\section*{Berry connection of the Dirac band: an electron at $p=mc$}

\subsection*{Problem}

A free electron (mass $m$, charge $-e$, $e>0$) has the Hamiltonian
\begin{equation}
H_0=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2,\qquad
\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},
\end{equation}
with Pauli matrices $\boldsymbol\sigma$. Data: $mc^2=511.0$ keV, $\hbar c=197.3$ keV\,pm, $c=2.998 \times 10^{8}$ m/s. Evaluate all results at $\mathbf p=mc\,\hat{\mathbf z}$.

\begin{enumerate}
\item[(a)] Project the position $\mathbf x$ on the positive-energy states. Find the spin-dependent part of the projected position $\mathbf r$.
\item[(b)] Find the curvature $\mathbf F$ defined by $[r_i,r_j]=i\epsilon_{ijk}F_k$.
\item[(c)] Find its limits for $p\to0$ and for $m\to0$.
\item[(d)] A uniform electric field $\mathcal E=100$ MV/m points along $\hat{\mathbf x}$. Take the motion to be governed by the Hamiltonian projected on the free positive-energy states. Find the mean velocity of a packet at the instant when it has the momentum above and $\sigma_z=+1$, in the limit of vanishing momentum spread.
\end{enumerate}

\subsection*{Solution}

Conventions: $\hbar=c=1$ in the algebra, restored in the numbers. Momentum representation, $\mathbf x=i\nabla$, with $\nabla$ and $\partial_i$ acting on $\mathbf p$. Repeated indices are summed; $p=|\mathbf p|$ and $E=\sqrt{p^2+m^2}$. The scales at $p=mc$ are
\begin{equation}
E=\sqrt2\,mc^2=722.7\ \mathrm{keV},\qquad
\ell=\frac{\hbar c}{mc^2}=0.386\ \mathrm{pm}.
\end{equation}

\paragraph{(a) Connection.}
The two positive-energy spinors are the columns of the $4\times2$ matrix
\begin{equation}
u=\sqrt f\begin{pmatrix}E+m\\ \boldsymbol\sigma\cdot\mathbf p\end{pmatrix},\qquad
f=\frac1{2E(E+m)}.
\end{equation}
From $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$ follow $H_0u=Eu$ and $u^\dagger u=1$. The projector on the band is $P=uu^\dagger$. A state in the band is $\psi=u\varphi$, with a two-component amplitude $\varphi(\mathbf p)$; spin labels refer to $\varphi$. Then $P\mathbf x\psi=u\,\mathbf r\varphi$, where
\begin{equation}
\mathbf r=\mathbf R+\mathbf A,\qquad \mathbf A=iu^\dagger\nabla u .
\end{equation}
Here $\mathbf R=i\nabla$ acts on $\varphi$ and has commuting components. The $2\times2$ matrix $\mathbf A$ is the Berry connection in the basis $u$.

Use $(\boldsymbol\sigma\cdot\mathbf p)\sigma_i=p_i-i(\mathbf p\times\boldsymbol\sigma)_i$:
\begin{equation}
u^\dagger\partial_iu=\frac{\partial_if}{2f}+f\left[(E+m)\partial_iE+p_i\right]-if\,(\mathbf p\times\boldsymbol\sigma)_i .
\end{equation}
Since $u^\dagger u=1$, the left side is anti-Hermitian, so the real multiples of the unit matrix cancel. Hence
\begin{equation}\label{eq:position}
\mathbf r=\mathbf R+\frac{\mathbf p\times\boldsymbol\sigma}{2E(E+m)} .
\end{equation}
For $\mathbf p$ along $\hat{\mathbf z}$, $\mathbf A=A_0(-\sigma_y,\sigma_x,0)$, with
\begin{equation}
A_0=\frac{\hbar c\,pc}{2E(E+mc^2)}=\frac{\ell}{4+2\sqrt2}=0.0566\ \mathrm{pm}.
\end{equation}
For spin along $+\hat{\mathbf x}$, the mean of $\mathbf r$ is displaced from that of $\mathbf R$ by $A_0$ along $+\hat{\mathbf y}$.

\paragraph{(b) Curvature.}
From $\mathbf r=i\nabla+\mathbf A$,
\begin{equation}
[r_i,r_j]=i(\partial_iA_j-\partial_jA_i)+[A_i,A_j],\qquad
\mathbf F=\nabla\times\mathbf A-i\,\mathbf A\times\mathbf A .
\end{equation}
The last term is the non-Abelian part. Split $\boldsymbol\sigma$ into $\boldsymbol\sigma_\parallel=\mathbf p(\mathbf p\cdot\boldsymbol\sigma)/p^2$ and $\boldsymbol\sigma_\perp=\boldsymbol\sigma-\boldsymbol\sigma_\parallel$. With $\nabla\times(\mathbf p\times\boldsymbol\sigma)=-2\boldsymbol\sigma$ and $\mathbf p\times(\mathbf p\times\boldsymbol\sigma)=-p^2\boldsymbol\sigma_\perp$,
\begin{equation}
\nabla\times\mathbf A=-2f\boldsymbol\sigma-pf'\boldsymbol\sigma_\perp,\qquad
f'=\frac{df}{dp}=-\frac{p\,(2E+m)}{2E^3(E+m)^2}.
\end{equation}
For $\mathbf p$ along $\hat{\mathbf z}$, $[A_x,A_y]=2if^2p^2\sigma_z$ and $A_z=0$. By rotational covariance, for any direction,
\begin{equation}
-i\,\mathbf A\times\mathbf A=2f^2p^2\boldsymbol\sigma_\parallel .
\end{equation}
So $\mathbf F=a_\parallel\boldsymbol\sigma_\parallel+a_\perp\boldsymbol\sigma_\perp$. With $p^2=(E-m)(E+m)$,
\begin{equation}
a_\parallel=-2f+2f^2p^2=-\frac1{2E^2},\qquad
a_\perp=-2f-pf'=-\frac m{2E^3}.
\end{equation}
Their difference is $a_\parallel-a_\perp=-p^2/[2E^3(E+m)]$, which gives
\begin{equation}\label{eq:curvature}
\mathbf F=-\frac m{2E^3}\left[\boldsymbol\sigma+\frac{\mathbf p\,(\mathbf p\cdot\boldsymbol\sigma)}{m(E+m)}\right].
\end{equation}
At $\mathbf p=mc\,\hat{\mathbf z}$ the commutators are
\begin{equation}
[r_x,r_y]=ia_\parallel\sigma_z,\qquad [r_y,r_z]=ia_\perp\sigma_x,\qquad [r_z,r_x]=ia_\perp\sigma_y,
\end{equation}
with
\begin{align}
a_\parallel&=-\frac{(\hbar c)^2}{2E^2}=-\frac{\ell^2}{4}=-0.0373\ \mathrm{pm}^2,\\
a_\perp&=-\frac{(\hbar c)^2mc^2}{2E^3}=-\frac{\ell^2}{4\sqrt2}=-0.0264\ \mathrm{pm}^2.
\end{align}
Of $a_\parallel$, the curl supplies $-0.0437$ pm$^2$ and the non-Abelian term $+0.0064$ pm$^2$.

\paragraph{(c) Limits.}
For $p\to0$ at fixed $m$, $E\to m$ and the second term of \eqref{eq:curvature} vanishes. For $m\to0$ at fixed $p\neq0$, $E\to p$ and the first term vanishes. Thus
\begin{equation}
\mathbf F\to-\frac{\boldsymbol\sigma}{2m^2}\quad(p\to0),\qquad
\mathbf F\to-\lambda\frac{\mathbf p}{p^3}\quad(m\to0),
\end{equation}
where the helicity $\lambda=\boldsymbol\sigma\cdot\mathbf p/(2p)$ has eigenvalues $\pm\frac12$. The massless form is a monopole in momentum space, with flux $-4\pi\lambda=\mp2\pi$ through a sphere about the origin. Evaluated at $\mathbf p=mc\,\hat{\mathbf z}$, each limiting form gives $F_z=-\ell^2\sigma_z/2$, twice the value in (b).

The curvature, given by the magnitudes of its two negative coefficients $a_\parallel$ and $a_\perp$, is plotted against $p/mc$ at the fixed electron mass, on logarithmic axes. Both magnitudes start from the rest value $\ell^2/2=0.0746$ pm$^2$; at large $p$, $|a_\parallel|$ approaches the monopole form $\hbar^2/(2p^2)$, while $|a_\perp|$ falls faster, as $p^{-3}$. The two limiting forms cross at $p=mc$, so the electron of this problem lies in the crossover, where neither is accurate.

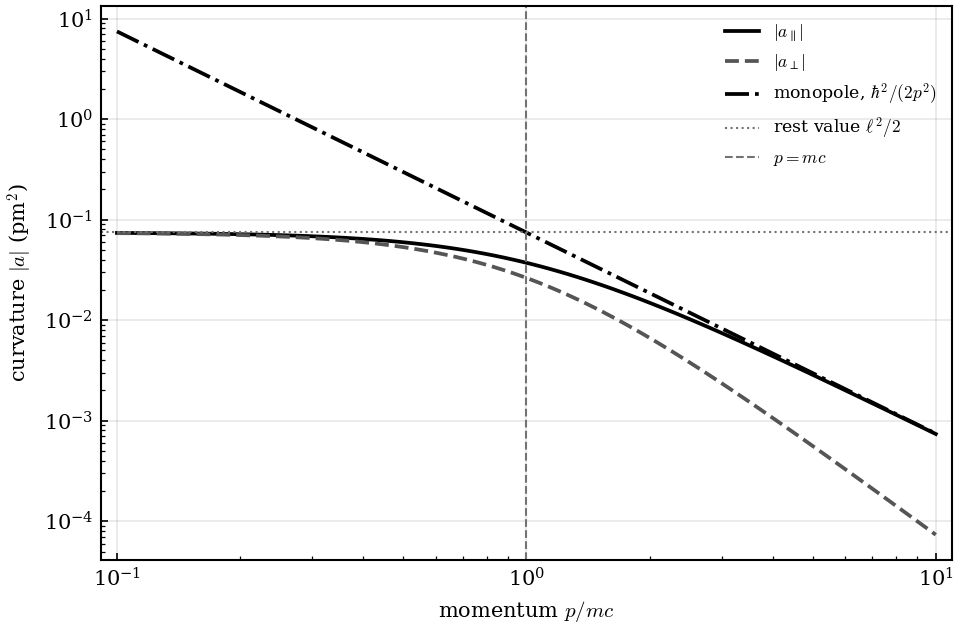

\paragraph{(d) Velocity.}
The potential energy $e\boldsymbol{\mathcal E}\cdot\mathbf x$ projects to $e\boldsymbol{\mathcal E}\cdot\mathbf r$, so the Hamiltonian acting on $\varphi$ is
\begin{equation}
H=E+e\boldsymbol{\mathcal E}\cdot\mathbf r .
\end{equation}
By \eqref{eq:position} it contains the spin-orbit term $ef\,\boldsymbol\sigma\cdot(\boldsymbol{\mathcal E}\times\mathbf p)$, with $f\to1/(4m^2)$ at rest. The commutators $[r_i,p_j]=i\delta_{ij}$ and $[r_i,r_j]=i\epsilon_{ijk}F_k$ give the Heisenberg equations
\begin{equation}
\dot{\mathbf p}=i[H,\mathbf p]=-e\boldsymbol{\mathcal E},\qquad
\dot{\mathbf r}=i[H,\mathbf r]=\frac{\mathbf p}E+e\boldsymbol{\mathcal E}\times\mathbf F .
\end{equation}
In the given packet $\langle\mathbf F\rangle=a_\parallel\hat{\mathbf z}$, and $\hat{\mathbf x}\times\hat{\mathbf z}=-\hat{\mathbf y}$. With $e\mathcal E=1.00 \times 10^{-7}$ keV/pm, the mean velocity has $v_x=0$ and
\begin{align}
v_z&=\frac{pc^2}{E}=\frac c{\sqrt2}=2.12 \times 10^{8}\ \mathrm{m/s},\\
v_y&=-\frac{e\mathcal E\,a_\parallel}{\hbar}=c\,\frac{e\mathcal E\,\hbar c}{2E^2}
=1.89 \times 10^{-11}\,c=5.66\ \mathrm{mm/s}.
\end{align}
The component $v_y$, perpendicular to both field and momentum, comes from $[r_x,r_y]\neq0$. It changes sign for $\sigma_z=-1$.